# Planarization limit set by shrinkage after flow stops

I want the surface step that a coating keeps when it dries over a step in the substrate. I follow two wide, flat regions of the substrate: a raised one (R) and a low one (L), with height difference $d>0$. The sidewall between them has zero width in my bookkeeping.

Conventions and premises for all the problems:

- $\phi$ is the volume of nonvolatile solids divided by the volume of the film. Volumes of solids and solvent add, and the solids keep their volume.
- The dry film has $\phi=1$: no solvent and no pores.
- $h_R$ and $h_L$ are film thicknesses, measured from the local substrate. Heights are measured from the low substrate.
- The surface step is $S=(d+h_R)-h_L$, and the degree of planarization is $P=1-S/d$. A flat top has $P=1$; a film of equal thickness in both regions has $P=0$.

## Problem 1. One column dries

A column of film has thickness $h$ and solids fraction $\phi$. Solvent leaves through the top, and no material crosses the side faces. Find the dry thickness. What changes if $\phi$ varies with depth?

**Solution.** I count solids per unit substrate area, $s=\phi h$. Solids neither evaporate nor cross the side faces, so $s$ is constant. At the end $\phi=1$, and therefore

$$h_{\rm dry}=s=\phi h .$$

The column loses a thickness $(1-\phi)h$, which is the solvent it held.

The differential form gives the same result. If a thickness $x$ of solvent has left a column that began with $h_0$ and $\phi_0$, then $\phi=\phi_0h_0/(h_0-x)$ and

$$\frac{d\phi}{dx}=\frac{\phi}{h_0-x}=\frac{\phi}{h}.$$

If $\phi$ varies with depth, $s=\int_0^h\phi(z)\,dz$, so the depth average takes the place of $\phi$. For a linear profile from $\phi_b$ at the bottom to $\phi_t$ at the top, the dry thickness is $h(\phi_b+\phi_t)/2$. A skin at the surface therefore enters my result through the average alone, as long as the solids stay in their column.

## Problem 2. A flat top freezes

Flow stops at the moment when the top is flat and both columns have the same solids fraction $\phi$. Drying is vertical from then on. Find the final $S$ and $P$. Then repeat the calculation for a top that still has a step $S_f$ when flow stops.

**Solution.** A flat top means $h_L=h_R+d$. By Problem 1 the dry thicknesses are $\phi h_R$ and $\phi(h_R+d)$. The dry surface therefore lies at $d+\phi h_R$ in the raised region and at $\phi(h_R+d)$ in the low one:

$$S=d+\phi h_R-\phi(h_R+d)=(1-\phi)\,d,\qquad P=\phi .$$

The thickness $h_R$ cancels. A thicker film with the same $\phi$ at the freeze leaves the same step, because the extra liquid shrinks equally in both regions. What counts is the extra liquid of depth $d$ in the low region, which loses the fraction $1-\phi$ of its depth.

If a step $S_f$ remains at the freeze, then $h_L-h_R=d-S_f$, and the same subtraction gives

$$S=d-\phi(d-S_f)=(1-\phi)\,d+\phi S_f .$$

For $S_f\ge0$ this is no smaller than $(1-\phi)d$. Under these premises $P=\phi$ is an upper limit, and a flat top at the freeze reaches it.

## Problem 3. Flat, but not equally concentrated

Problem 2 used two conditions: a flat top and equal $\phi$. I want to see what the second one does.

(a) Let the top be flat at the freeze, with solids fractions $\phi_R$ and $\phi_L$. Find $S$.

(b) A flat liquid film with uniform $\phi_0$ and thickness $h_0$ over the raised region loses the same thickness $x$ of solvent everywhere. No material moves sideways. Flow stops before the raised column is dry. Find $S$.

**Solution.** (a) With $h=h_R$ at the freeze, the dry thicknesses are $\phi_Rh$ and $\phi_L(h+d)$, so

$$S=d+\phi_Rh-\phi_L(h+d)=(1-\phi_L)\,d+(\phi_R-\phi_L)\,h .$$

Now the film thickness matters. A raised region that is more concentrated than the low one adds to the step.

(b) Both tops sink by $x$, so the surface stays flat without any flow. The solids fractions drift apart:

$$\phi_R=\frac{\phi_0h_0}{h_0-x},\qquad \phi_L=\frac{\phi_0(h_0+d)}{h_0+d-x},\qquad \phi_R-\phi_L=\frac{\phi_0\,x\,d}{(h_0-x)(h_0+d-x)}>0 .$$

I put these into (a) with $h=h_0-x$. The products $\phi_Rh=\phi_0h_0$ and $\phi_L(h+d)=\phi_0(h_0+d)$ have kept their initial values, and

$$S=(1-\phi_0)\,d .$$

The degree of planarization is $\phi_0$, the value at casting, although the top was flat until the freeze. A late flat top brings a gain over $\phi_0$ if solids have moved from the raised region to the low one. The next problem counts them.

## Problem 4. How much solid has to move

The low region covers the area fraction $f$ of a repeating cell, and no solids leave the cell. The mean solids volume per area is $M$, which is also the mean dry thickness. The film is flat with uniform $\phi_0$ at first, and flat with uniform $\phi$ at the freeze. Find the two dry thicknesses and the solids transferred.

**Solution.** With a flat top the mean liquid thickness is $h_R+fd$, so $M=\phi(h_R+fd)$. This gives the solids per area, and hence the dry thicknesses:

$$t_R=\phi h_R=M-\phi f d,\qquad t_L=\phi(h_R+d)=M+\phi(1-f)\,d .$$

Their difference is $\phi d$, as Problem 2 requires. The raised region stays covered if $M>\phi fd$.

The same formulas hold at the start, with $\phi_0$ in place of $\phi$. Between the two states the raised region loses, per unit of its own area,

$$\Delta s=(\phi-\phi_0)\,f d ,$$

and the low region gains $(\phi-\phi_0)(1-f)d$ per unit of its area. Weighted with the areas $1-f$ and $f$, loss and gain are equal. For $\phi=\phi_0$ nothing moves.

## Problem 5. Flow that fades instead of stopping

A sudden freeze is an idealization, so I let levelling fade. Both columns share one $\phi$ at each stage, which I use as the clock. While $\phi$ rises by $d\phi$, flow removes the part $\Lambda(\phi)\,d\phi$ of the present surface step, with $\Lambda\ge0$. The film starts flat at $\phi_0$. Find the final step, and the sudden-freeze fraction that would give the same one.

**Solution.** The thickness difference is $h_L-h_R=d-S$. Drying without flow keeps $\phi(d-S)$ constant, which gives $dS=(d-S)\,d\phi/\phi$. Flow adds $-\Lambda S\,d\phi$. Together,

$$\frac{dS}{d\phi}=\frac{d-S}{\phi}-\Lambda S .$$

I multiply by $\phi$ and collect the terms:

$$\frac{d(\phi S)}{d\phi}=d-\Lambda\,(\phi S).$$

This is linear in $\phi S$, which starts from zero. The integrating factor gives, at $\phi=1$,

$$S=d\int_{\phi_0}^{1}E(\phi)\,d\phi,\qquad E(\phi)=\exp\!\left(-\int_\phi^1\Lambda(\phi')\,d\phi'\right).$$

I read it this way: each increment $d\phi$ of drying contributes $d\cdot d\phi$ to the final step, reduced by the factor $E$ for the levelling still to come.

As a check I take $\Lambda=2/\phi$. Then $S(\phi)=\frac d3\left(1-\phi_0^3/\phi^3\right)$ solves the differential equation, and its value at $\phi=1$ equals $d\int_{\phi_0}^1\phi^2\,d\phi$.

The equivalent freeze fraction follows from $S=(1-\phi_f)d$:

$$\phi_f=1-\int_{\phi_0}^{1}E(\phi)\,d\phi .$$

For a sudden freeze, $E=0$ below the freezing point and $E=1$ above it, and $\phi_f$ is the freezing point itself. Without flow $E=1$ throughout, so $\phi_f=\phi_0$. Since $0\le E\le1$, the equivalent fraction lies between $\phi_0$ and 1. It contains no $d$, so for a given $\Lambda$ the final step is proportional to the substrate step.

## Problem 6. A thickening film

Let the viscosity grow as $e^{\kappa\phi}$, and let all other factors in the levelling rate be constant. I write

$$\Lambda(\phi)=\kappa\,e^{-\kappa(\phi-\phi_c)} .$$

Find $\phi_f$, and evaluate it for a model coating with assumed $\kappa=$ 20, assumed $\phi_c=$ 0.6 and assumed casting fraction $\phi_0=$ 0.05.

**Solution.** With $\varepsilon=e^{-\kappa(1-\phi_c)}$ the levelling still to come is

$$\int_\phi^1\Lambda\,d\phi'=e^{-\kappa(\phi-\phi_c)}-\varepsilon .$$

At $\phi=\phi_c$ it equals $1-\varepsilon$, which gives $\phi_c$ its meaning: for small $\varepsilon$, about one e-fold of levelling is left there.

I substitute $y=e^{-\kappa(\phi-\phi_c)}$, so $d\phi=-dy/(\kappa y)$. The upper limit $\phi=1$ becomes $y=\varepsilon$, and the lower limit becomes $Y=e^{\kappa(\phi_c-\phi_0)}$. Then

$$1-\phi_f=\frac{e^{\varepsilon}}{\kappa}\int_\varepsilon^Y\frac{e^{-y}}{y}\,dy=\frac{e^{\varepsilon}}{\kappa}\left[E_1(\varepsilon)-E_1(Y)\right],$$

where $E_1(x)=\int_x^\infty e^{-y}\,dy/y$. For $\varepsilon\ll1$ and $Y\gg1$ I use $E_1(\varepsilon)\simeq-\gamma_E-\ln\varepsilon$, with Euler's constant $\gamma_E$, and drop $E_1(Y)$. Since $-\ln\varepsilon=\kappa(1-\phi_c)$,

$$\phi_f\simeq\phi_c+\frac{\gamma_E}{\kappa}.$$

For the model coating the full formula gives $\phi_f=$ 0.6287, and the short one gives 0.6289. They agree to better than one part in a thousand. A steeper rise of viscosity brings $\phi_f$ closer to $\phi_c$.

Fading flow and a sudden freeze at $\phi_f$ lead to the same final step, but the step begins to grow earlier when flow fades. The curves show $S/d$ as the model coating dries, with $\kappa=$ 20, $\phi_c=$ 0.6 and $\phi_0=$ 0.05. With the sudden freeze the top stays flat up to $\phi_f$, and the two curves then draw together until they meet at $\phi=1$.

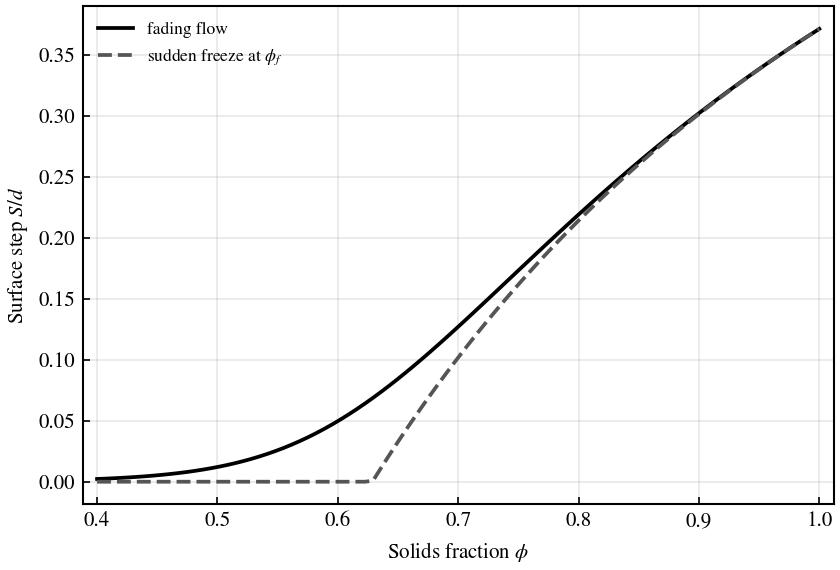

## Problem 7. A second coat

The first coat is cured, so that the next one neither dissolves nor swells it. Each coat has the same $\phi_f$. Find the surface step after $N$ coats, and the number needed to bring it down to a tolerance $S_*<d$.

**Solution.** The second coat meets a substrate whose step is $S_1=(1-\phi_f)d$. Problem 5 applies again with $S_1$ in place of $d$, and so on for each further coat:

$$S_N=(1-\phi_f)^N d,\qquad P_N=1-(1-\phi_f)^N .$$

The thickness differences confirm this. Coat $j$ is thicker in the low region by $\phi_f(1-\phi_f)^{j-1}d$, and the geometric sum over $N$ coats is $d-S_N$.

The condition $S_N\le S_*$ gives, for $0<\phi_f<1$,

$$N\ge\frac{\ln(d/S_*)}{\ln\left[1/(1-\phi_f)\right]} .$$

## Problem 8. Antireflective coating over shallow trench isolation

The trench oxide stands 40 nm above the active silicon. The silicon is the low region and covers the area fraction 0.6. An antireflective coating with a mean dry thickness of 60 nm is spun on. I use the model coating of Problem 6 and suppose that curing removes no solid volume. The surface step under the resist may be at most 10 nm.

(a) Find the surface step and the coating thickness in both regions.

(b) Which $\phi_f$ would meet the tolerance with one coat?

(c) Split the same mean thickness into two equal coats, with $\phi_f$ assumed unchanged in the thinner coats. Is the tolerance met?

**Solution.** (a) The surface step is

$$S_1=(1-\phi_f)\,d ,$$

which is 14.9 nm. The degree of planarization is $\phi_f$, or 62.9 percent. This exceeds the tolerance.

The thicknesses follow from Problem 4, since their mean is $M$ and their difference is $d-S_1=\phi_fd$. I find 44.9 nm over the oxide and 70.1 nm over the silicon. The difference is 25.1 nm. On the way from the flat cast film to this state, the oxide region has given up solids equal to a dry layer of 13.9 nm.

The thickness difference and the surface step add up to $d$. A larger $\phi_f$ therefore gives the resist a flatter base and the antireflective coating a less even thickness.

(b) From $(1-\phi_f)d\le S_*$ I get

$$\phi_f\ge1-\frac{S_*}{d},$$

which is 0.750. The model coating stops levelling too early for that.

(c) The bound of Problem 7 is $N\ge$ 1.40, so two coats suffice. With $M$ now the total mean thickness, the totals after two coats are

$$t_R=M-f(d-S_2),\qquad t_L=M+(1-f)(d-S_2).$$

| | One coat | Two coats |
|---|---|---|
| Surface step (nm) | 14.9 | 5.51 |
| Thickness over oxide (nm) | 44.9 | 39.3 |
| Thickness over silicon (nm) | 70.1 | 73.8 |

Each of the two coats covers the oxide: the mean thickness per coat exceeds $\phi_ffd$ for the first and $\phi_ffS_1$ for the second.

The step shrinks by the factor $1-\phi_f$ with each coat, at unchanged total mean thickness. Putting the same solids down in one coat leaves $(1-\phi_f)d$, whatever the thickness, as long as $\phi_f$ stays the same.